# Core-level shifts from core-hole pseudopotentials and the $Z+1$ segregation theorem

**Question.** A metal consists of atoms $A$ of nuclear charge $Z$.

(a) Express the fully screened shift of a core level between a surface site $s$ and a bulk site $b$ through pseudopotential total energies.

(b) Show that, with the equivalent core, the shift is the segregation energy of an impurity $B$ of nuclear charge $Z+1$.

(c) Relate the shift to the surface energies of $A$ and $B$.

(d) Find its sign across a $d$ series, and evaluate it for a model of the $3d$ level at Rh(111).

## Premises and conventions

The derivation uses Hartree atomic units. The binding energy $I_t$ of the core level at a site $t$ is positive and is measured from the Fermi level $\mu$. The shift is

$$\Delta=I_s-I_b ,$$

so $\Delta<0$ means weaker binding at the surface. An atom $A$ with a core hole is written $A^*$. The symbol $E(X,t)$ denotes the energy of the neutral sample with an atom $X$ at site $t$ and atoms $A$ at all other sites. The ground-state energy of the pure sample is $E_0$.

- **P1, fixed nuclei.** In every state the nuclei keep the ground-state positions of the pure host.
- **P2, full screening.** The final state is the lowest state with the prescribed hole. The sample is a metallic slab, taken in the limit of large width and thickness. Adding an electron then costs $\mu$, the central site $b$ is a bulk site, and periodic images of the hole do not interact.
- **P3, energy functional.** Energies are those of non-relativistic, spin-unpolarised Kohn–Sham theory with a local or semilocal exchange-correlation functional $E_{xc}$.
- **P4, frozen cores.** Each core is spherical and lies within a sphere of radius $r_c$, and the spheres do not overlap. The core of $A^*$ is that of the free atom with the hole spread evenly over its subshell. It is the same at every site.

Premises P5 to P8 are stated where they enter.

## (a) The shift as a difference of total energies

### Step 1. The binding energy involves two neutral states

A photon of energy $E_{\rm ph}$ ejects one of the $N$ electrons. The electron leaves with kinetic energy $E_{\rm kin}$ above the vacuum level $E_{\rm vac}$, and the sample is left with energy $E_t(N-1)$. Energy conservation gives

$$E_{\rm ph}+E_0=E_t(N-1)+E_{\rm vac}+E_{\rm kin}.$$

With the work function $\Phi=E_{\rm vac}-\mu$, the binding energy measured from the Fermi level is

$$I_t=E_{\rm ph}-E_{\rm kin}-\Phi=E_t(N-1)+\mu-E_0 .$$

By P2, $E_t(N-1)+\mu$ is the energy of the sample after one electron has been returned to it at the Fermi level. This state is neutral, with one core electron fewer and one valence electron more than the ground state. Hence

$$I_t=E(A^*,t)-E_0 . \tag{1}$$

### Step 2. The frozen cores contribute constants

Split the electron density as $\rho=\rho_v+\sum_a\rho_a$. The core density $\rho_a$ of atom $a$ holds $N_a$ electrons, so the ion has the charge $q_a=Z_a-N_a$. The Kohn–Sham kinetic energy is a sum over orbitals and splits into a valence part $T_v$ and core parts $T_a$.

By Newton's shell theorem, a spherical charge acts outside itself as a point charge. Two ions at a distance $R_{ab}$ therefore interact, by P4, with the energy

$$\frac{Z_aZ_b-Z_aN_b-N_aZ_b+N_aN_b}{R_{ab}}=\frac{q_aq_b}{R_{ab}} .$$

Call the sum over all pairs $E_{\rm ion}$. A valence electron at a distance $r$ from nucleus $a$ has the electrostatic energy

$$v_a(r)=-\frac{Z_a}{r}+\int\frac{\rho_a(r')}{|\mathbf r-\mathbf r'|}\,d^3r' ,$$

which equals $-q_a/r$ for $r>r_c$. Write $E_H$ for the Hartree energy and collect the terms that involve a single core:

$$K_a=T_a-Z_a\int\frac{\rho_a(r)}{r}\,d^3r+E_H[\rho_a].$$

The total energy becomes

$$E=E_v+\sum_aK_a , \tag{2}$$

$$E_v=T_v+\sum_a\int\rho_v\,v_a\,d^3r+E_H[\rho_v]+E_{xc}\Big[\rho_v+\sum_a\rho_a\Big]+E_{\rm ion}.$$

The valence orbitals are kept orthogonal to the core orbitals. Since $E_{xc}$ is nonlinear in the density, it stays whole in $E_v$. Each $K_a$ is fixed by the species and its core occupation and contains no reference to the surroundings.

### Step 3. The core-hole pseudopotential

Solve the free atom $A^*$ with one electron moved from the core subshell to the valence shell. If the ordinary ion has the charge $q$, this ion has the charge $q+1$. The construction below is the same for $A$ and $A^*$, each with its own ionic charge $q_a$.

For each angular momentum $l$, let $u_l(r)$ be $r$ times the radial valence function, with eigenvalue $\varepsilon_l$. Choose a nodeless function $\tilde u_l$ that equals $u_l$ for $r\ge r_c$ and has the same norm inside $r_c$. Solving the radial equation for the potential gives

$$V_l^{\rm scr}(r)=\varepsilon_l-\frac{l(l+1)}{2r^2}+\frac{\tilde u_l''}{2\tilde u_l} .$$

To see what the equal norm achieves, let $U$ be a radial potential including the centrifugal term, and let a dot denote $\partial/\partial\varepsilon$. The regular solution obeys

$$-\tfrac12u''+(U-\varepsilon)u=0,\qquad -\tfrac12\dot u''+(U-\varepsilon)\dot u=u .$$

Multiply the second equation by $u$ and the first by $\dot u$, and subtract. This gives $(u\dot u'-\dot u u')'=-2u^2$. Integration from the origin yields

$$\frac{\partial}{\partial\varepsilon}\frac{u'}{u}\bigg|_{r_c}=-\frac{2}{u(r_c)^2}\int_0^{r_c}u^2\,dr . \tag{3}$$

The true and the pseudo radial potentials thus give the same logarithmic derivative at $\varepsilon_l$, and the same first energy derivative of it.

Next remove the screening by the pseudo valence density $\tilde\rho$:

$$V_l=V_l^{\rm scr}-v_H[\tilde\rho]-v_{xc}[\tilde\rho+\tilde\rho_a].$$

Here $v_H$ and $v_{xc}$ are the Hartree and exchange-correlation potentials, and $\tilde\rho_a$ is a smooth partial core density confined to the sphere. Outside the sphere the true and pseudo valence densities agree and enclose equal charges. Their screening potentials therefore agree there, and $V_l=-q_a/r$ for $r>r_c$.

Choose a local potential $V_{\rm loc}$ with the same tail, and put $w_l=V_l-V_{\rm loc}$. With the pseudo orbitals $\phi_{lm}=\tilde u_lY_{lm}/r$, and for non-zero denominators, define the non-local operator

$$\hat V_a=V_{\rm loc}+\sum_{lm}\frac{|w_l\phi_{lm}\rangle\langle w_l\phi_{lm}|}{\langle\phi_{lm}|w_l|\phi_{lm}\rangle}. \tag{4}$$

The spherical harmonics are orthogonal, so one term of the sum acts on a given $\phi_{lm}$, and its denominator cancels. Thus $\hat V_a\phi_{lm}=V_l\phi_{lm}$, and the reference eigenvalues are reproduced. The non-local part vanishes outside the sphere.

For a valence density matrix $\hat\gamma$ with density $\tilde\rho$, the pseudopotential energy is

$$\tilde E[\hat\gamma]={\rm Tr}\,\hat\gamma\Big(-\tfrac12\nabla^2+\sum_a\hat V_a\Big)+E_H[\tilde\rho]+E_{xc}\Big[\tilde\rho+\sum_a\tilde\rho_a\Big]+E_{\rm ion}. \tag{5}$$

Its minimum at fixed electron number is written $\tilde E$.

### Step 4. The atomic constant cancels

For the free atom let $D_a=E_v-\tilde E$. By Janak's theorem, the derivative of each energy with respect to a valence occupation $f_l$ is the corresponding eigenvalue. The eigenvalues agree by construction, so $\partial D_a/\partial f_l=0$ in the reference configuration. The next premise extends this stationarity, and the agreement of scattering expressed by (3), to the solid.

- **P5, transferability.** In the solid, $E_v-\tilde E=\sum_aD_a$, with each $D_a$ at its free-atom value.

Equation (2) then reads

$$E=\tilde E+\sum_aC_a,\qquad C_a=K_a+D_a=E_a^{\rm atom}-\tilde E_a^{\rm atom}. \tag{6}$$

In a sample of $M$ atoms the constants add up to $MC_A$ in the ground state and to $(M-1)C_A+C_{A^*}$ in the final state. Equation (1) becomes

$$I_t=\tilde E(A^*,t)-\tilde E_0+\left(C_{A^*}-C_A\right). \tag{7}$$

The bracket is a free-atom quantity and is the same for every site. Take $s$ and $b$ in the same slab and subtract. Both the bracket and $\tilde E_0$ drop out:

$$\boxed{\Delta=\tilde E(A^*,s)-\tilde E(A^*,b)} \tag{8}$$

Each energy in (8) is minimised in the presence of the hole, so the relaxation of the valence electrons is included.

### Step 5. The periodic cell

In a plane-wave basis the slab is repeated in cells of volume $\Omega$. Let a cell hold $N_v$ valence electrons and the total ionic charge $q_{\rm tot}$. As the wave vector $G$ tends to zero, the Hartree, electron–ion and ion–ion energies have the divergent parts

$$\frac{2\pi}{\Omega G^2}\left(N_v^2-2N_vq_{\rm tot}+q_{\rm tot}^2\right)=\frac{2\pi}{\Omega G^2}\,(N_v-q_{\rm tot})^2 .$$

The core-hole pseudopotential raises $q_{\rm tot}$ by one and the screening electron raises $N_v$ by one. The coefficient stays zero, and no compensating background charge is needed.

The non-Coulomb parts of the local potentials leave at $G=0$ the finite energy

$$\frac{N_v}{\Omega}\sum_a\alpha_a,\qquad \alpha_a=\int\Big(V_{{\rm loc},a}+\frac{q_a}{r}\Big)\,d^3r .$$

This term does not contain the position of the hole and cancels in (8). The Ewald sum for $E_{\rm ion}$ does contain the position of the extra ionic charge, and it is kept in both energies.

## (b) The segregation theorem

### Step 6. The equivalent core

Let the filled core of $A$ hold $N_c$ electrons. The ion of $A^*$ has the charge $Z-(N_c-1)$. The ion of $B$, with a filled core, has the charge $(Z+1)-N_c$. Both equal $q+1$.

The samples with $A^*$ or $B$ at site $t$ therefore have the same number of valence electrons and the same $E_{\rm ion}$. Construct both pseudopotentials with the same $r_c$. Their tails then coincide, and $\hat V_{A^*}-\hat V_B$ vanishes outside the sphere at $t$.

For one and the same $\hat\gamma$, the two functionals (5) differ by

$$F_t[\hat\gamma]={\rm Tr}\,\hat\gamma\,(\hat V_{A^*}-\hat V_B)+\delta E_{xc}[\tilde\rho],$$

where $\delta E_{xc}$ is the change caused by exchanging the two partial cores. Both terms are determined by $\hat\gamma$ within that sphere.

Define $\delta_t=\tilde E(A^*,t)-\tilde E(B,t)$, and let $\hat\gamma_{A^*}$ and $\hat\gamma_B$ be the two minimising density matrices. Using each as a trial state for the other functional gives

$$\tilde E(A^*,t)\le\tilde E(B,t)+F_t[\hat\gamma_B],\qquad \tilde E(B,t)\le\tilde E(A^*,t)-F_t[\hat\gamma_{A^*}].$$

Together these state that

$$F_t[\hat\gamma_{A^*}]\le\delta_t\le F_t[\hat\gamma_B]. \tag{9}$$

### Step 7. Identification with the segregation energy

The segregation energy is the energy needed to exchange an impurity in the bulk with a host atom at the surface, here at the fixed positions of P1:

$$E_{\rm seg}=E(B,s)-E(B,b).$$

Both arrangements contain the constants $(M-1)C_A+C_B$. By (6), therefore, $E_{\rm seg}=\tilde E(B,s)-\tilde E(B,b)$. Inserting $\tilde E(A^*,t)=\tilde E(B,t)+\delta_t$ into (8) gives

$$\Delta=E_{\rm seg}+\delta_s-\delta_b . \tag{10}$$

- **P6, equivalent core.** The energy of replacing the ion $B$ by the ion $A^*$ is the same at both sites: $\delta_s=\delta_b$.

By (9), P6 holds if $F_t$ takes one common value for the four density matrices concerned. In particular it holds if the two pseudopotentials and partial cores coincide, since then $F_t=0$. With P6,

$$\boxed{\Delta=E_{\rm seg}} \tag{11}$$

The core level is less strongly bound at the surface precisely when the $Z+1$ impurity has the lower energy there. No equality of $C_{A^*}$ and $C_B$ is required, because each cancels within its own difference.

## (c) Relation to surface energies

### Step 8. Separating the energies of solution

Build a thick slab of the pure element $X=A$ or $B$ on the host lattice, with $M$ atoms of which $M_s$ lie in the two outer layers. Its energy is

$$E_X=Me_X+M_s\sigma_X .$$

This defines the bulk energy per atom $e_X$ and the surface energy per surface atom $\sigma_X$. Converting the whole slab from $A$ to $B$ costs $e_B-e_A$ for each atom and a further $\sigma_B-\sigma_A$ for each surface atom.

Converting a single atom costs $S_t=E(B,t)-E_0$. Define the energies of solution $Q_t$ as the excess of $S_t$ over the cost per atom of the complete conversion:

$$S_b=e_B-e_A+Q_b,\qquad S_s=e_B-e_A+\sigma_B-\sigma_A+Q_s .$$

Since $E_{\rm seg}=S_s-S_b$, equation (11) becomes

$$\Delta=\sigma_B-\sigma_A+(Q_s-Q_b). \tag{12}$$

### Step 9. The condition for the solution term to vanish

- **P7, additive site energies.** The energy is a sum $\sum_ie(X_i,z_i)$, each term being fixed by the species $X_i$ and the coordination number $z_i$ of site $i$. Atoms in the outer layer have $z_s$ neighbours, and all others have $z_b$.

A substitution then changes one term of the sum, so $S_t=e(B,z_t)-e(A,z_t)$. For the pure slabs, $e_X=e(X,z_b)$ and $\sigma_X=e(X,z_s)-e(X,z_b)$. Inserting these in the definitions of Step 8 gives $Q_s=Q_b=0$. The result is the Johansson–Mårtensson relation

$$\boxed{\Delta=\sigma_{Z+1}-\sigma_Z} \tag{13}$$

To see the effect of giving up P7, let the energy instead be a sum of nearest-neighbour bond energies $J_{XY}$. Then

$$S_t=z_t(J_{AB}-J_{AA}),\qquad e_X=\tfrac12z_bJ_{XX},\qquad \sigma_X=-\tfrac12(z_b-z_s)J_{XX}.$$

The same definitions now give $Q_t=z_t\left[J_{AB}-\tfrac12(J_{AA}+J_{BB})\right]$, and (12) becomes

$$\Delta=\sigma_B-\sigma_A-\Big(1-\frac{z_s}{z_b}\Big)Q_b . \tag{14}$$

In this bond model the correction to (13) is minus the bulk energy of solution times the fraction of broken bonds.

## (d) The sign across a $d$ series

### Step 10. Site energy of a rectangular band

- **P8, band model.** Each site has five orthonormal $d$ orbitals with a common level $\eta_i$. The nearest-neighbour hopping blocks $h_{ij}$ obey ${\rm Tr}\,h_{ij}h_{ji}=5h^2$, with the same $h$ for all pairs of species. Each level adjusts so that its site stays neutral, with $n$ electrons of $d$ type on $A$ and $n+1$ on $B$, where $0\le n\le9$. The intra-atomic energy is a constant of the species. The local density of states is a rectangle with the centre and second moment given by the Hamiltonian. All other energy terms are the same for $A$ and $B$.

The intra-atomic constants and the other terms cancel in $\sigma_B-\sigma_A$ and are omitted from here on.

For the Hamiltonian $H$, the local density of states at site $i$ is centred at $\eta_i$. The operator $H-\eta_i$ has no on-site block at $i$, so the second moment counts the hops to a neighbour and back. With $\nu$ labelling the orbitals,

$$\frac15\sum_\nu\langle i\nu|(H-\eta_i)^2|i\nu\rangle=\frac15\sum_j{\rm Tr}\,h_{ij}h_{ji}=z_ih^2 .$$

The levels of the neighbours do not appear. A rectangle of width $W_i$ has the second moment $W_i^2/12$, so

$$W_i=h\sqrt{12z_i},\qquad W_s=W_b\sqrt{z_s/z_b}. \tag{15}$$

Including spin, the rectangle holds ten states and has the height $g_i=10/W_i$. Filling it up to the common Fermi level gives $n_i=g_i(\mu-\eta_i+W_i/2)$, that is,

$$\mu-\eta_i=\frac{W_i\,(n_i-5)}{10}. \tag{16}$$

The hopping energy assigned to site $i$ is its band energy with the on-site part subtracted. With $x$ the energy measured from $\eta_i$,

$$e(n_i,z_i)=\int_{-W_i/2}^{\mu-\eta_i}g_i\,x\,dx=\frac{5}{W_i}\left[\frac{W_i^2(n_i-5)^2}{100}-\frac{W_i^2}{4}\right]=-\frac{W_i\,n_i(10-n_i)}{20}. \tag{17}$$

This is fixed by the species and the coordination number. P7 therefore holds for any surface at which the missing neighbours are confined to the outer layer.

### Step 11. The shift and its zero

Let $\delta W=W_b-W_s=W_b\big(1-\sqrt{z_s/z_b}\big)$, which is positive. Equation (17) gives the $d$-band surface energy

$$\sigma(n)=e(n,z_s)-e(n,z_b)=\frac{\delta W}{20}\,n(10-n). \tag{18}$$

Since $(n+1)(9-n)-n(10-n)=9-2n$, equation (13) yields

$$\boxed{\Delta=\sigma(n+1)-\sigma(n)=\frac{W_b}{20}\left(1-\sqrt{\frac{z_s}{z_b}}\right)(9-2n)} \tag{19}$$

The shift is positive for $n<9/2$ and negative for $n>9/2$. It vanishes when the fillings $n$ and $n+1$ lie symmetrically about the half-filled band, where $\sigma$ has its maximum.

### Step 12. Initial-state and screening parts

By (17), the band part of the substitution energy is

$$S_t=e(n+1,z_t)-e(n,z_t)=\frac{W_t(n-5)}{10}+\frac{W_t}{20}.$$

By (16), the first term is $\mu-\eta_t$ in the ground state. Define the initial-state shift $\Delta_0$ as that of a core level which follows the ground-state level $\eta_t$ rigidly. Then

$$\Delta_0=-(\eta_s-\eta_b)=\frac{\delta W\,(5-n)}{10},\qquad \Delta-\Delta_0=-\frac{\delta W}{20}. \tag{20}$$

The second term of $S_t$ equals $1/(2g_t)$, the extra cost of placing the screening electron in a band of finite density of states. It is smaller at the surface, where the band is narrower. This term moves the zero of the shift from $n=5$ to $n=9/2$.

**Range of validity.** Equation (8) rests on P1 to P5. Equation (11) needs P6 as well, equation (13) needs P7 in addition, and equation (19) further needs P8.

### Step 13. Numerical illustration: a model of Rh(111) $3d$

Take a model metal film with the nuclear charge of rhodium, $Z$ = 45, and assume a face-centred cubic lattice with a (111) surface. The core is assumed to comprise the subshells $1s$ to $4p$, with 36 electrons, so that $q=9$. A hole in the $3d$ subshell gives the core configuration $3d^9$ and an ionic charge of 10. The equivalent core is that of palladium, $Z+1$ = 46.

The assumed parameters of the $4d$ band are a filling $n$ = 8 and a bulk width $W_b$ = 8 eV. All the values below belong to this model and are not data for real rhodium.

For a cubic lattice constant $a$, the twelve neighbours lie at $(a/2)(\pm1,\pm1,0)$ and its permutations. Their scalar products with $(1,1,1)$ are $a$ for three of them, zero for six and $-a$ for three. An atom in the outer layer loses the three neighbours above it, and an atom in the second layer loses none. Hence $z_b=12$ and $z_s=9$.

Equations (15) and (17) give the following energies in eV.

| Site | $z_t$ | $W_t$ | $e(n,z_t)$ | $e(n+1,z_t)$ | $S_t$ |
|---|---|---|---|---|---|
| bulk | 12 | 8.000 | -6.400 | -3.600 | 2.800 |
| surface | 9 | 6.928 | -5.543 | -3.118 | 2.425 |

The last column gives the segregation energy $S_s-S_b$ = -0.375 eV.

The $d$-band surface energies (18) are $\sigma_Z$ = 0.857 eV and $\sigma_{Z+1}$ = 0.482 eV per surface atom. With $\delta W$ = 1.072 eV, their difference (19) is the same number:

**$\Delta$ = -0.375 eV.**

By (20), the initial-state part is -0.322 eV. The screening part is -0.054 eV, one seventh of the total.

The fully screened shift $\Delta$ of (19) is compared in the figure with its initial-state part $\Delta_0$ of (20) across the $d$ series, at fixed $W_b$ = 8 eV, $z_b=12$ and $z_s=9$. The two lines fall in parallel, offset by a screening part that is the same at every filling and moves the zero from $n=5$ to $n=9/2$. Screening thus reverses the sign of the shift only between these two fillings, while at the filling $n$ = 8 of the rhodium model the initial-state part dominates.

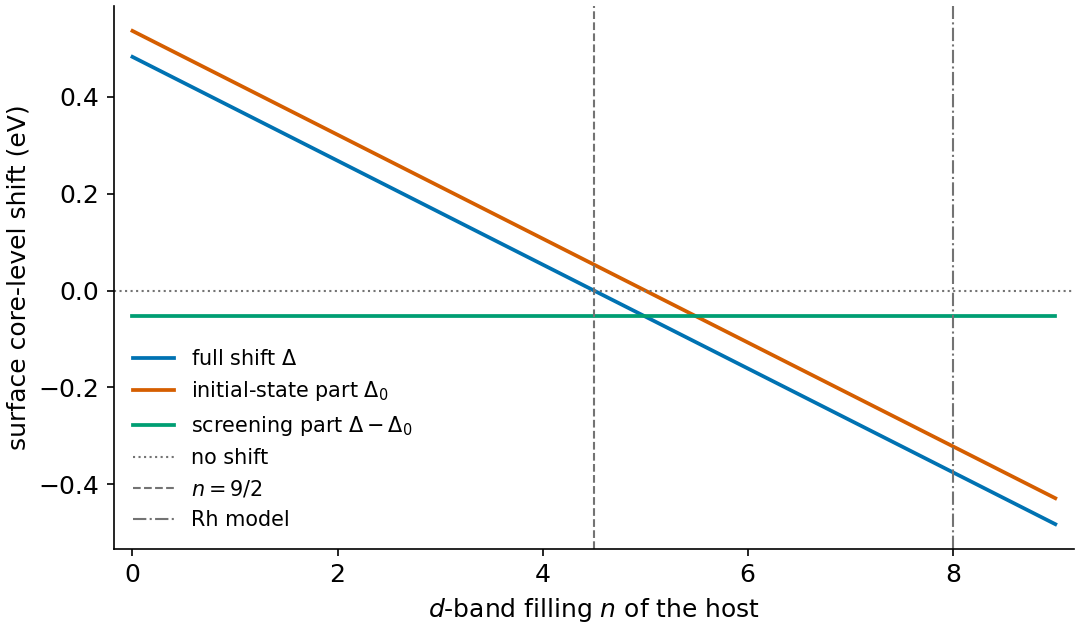

In the model, the $3d$ electron of a surface atom is bound less strongly than that of a bulk atom by 0.375 eV. The same energy is released when the $Z+1$ impurity moves from the bulk to the outer layer.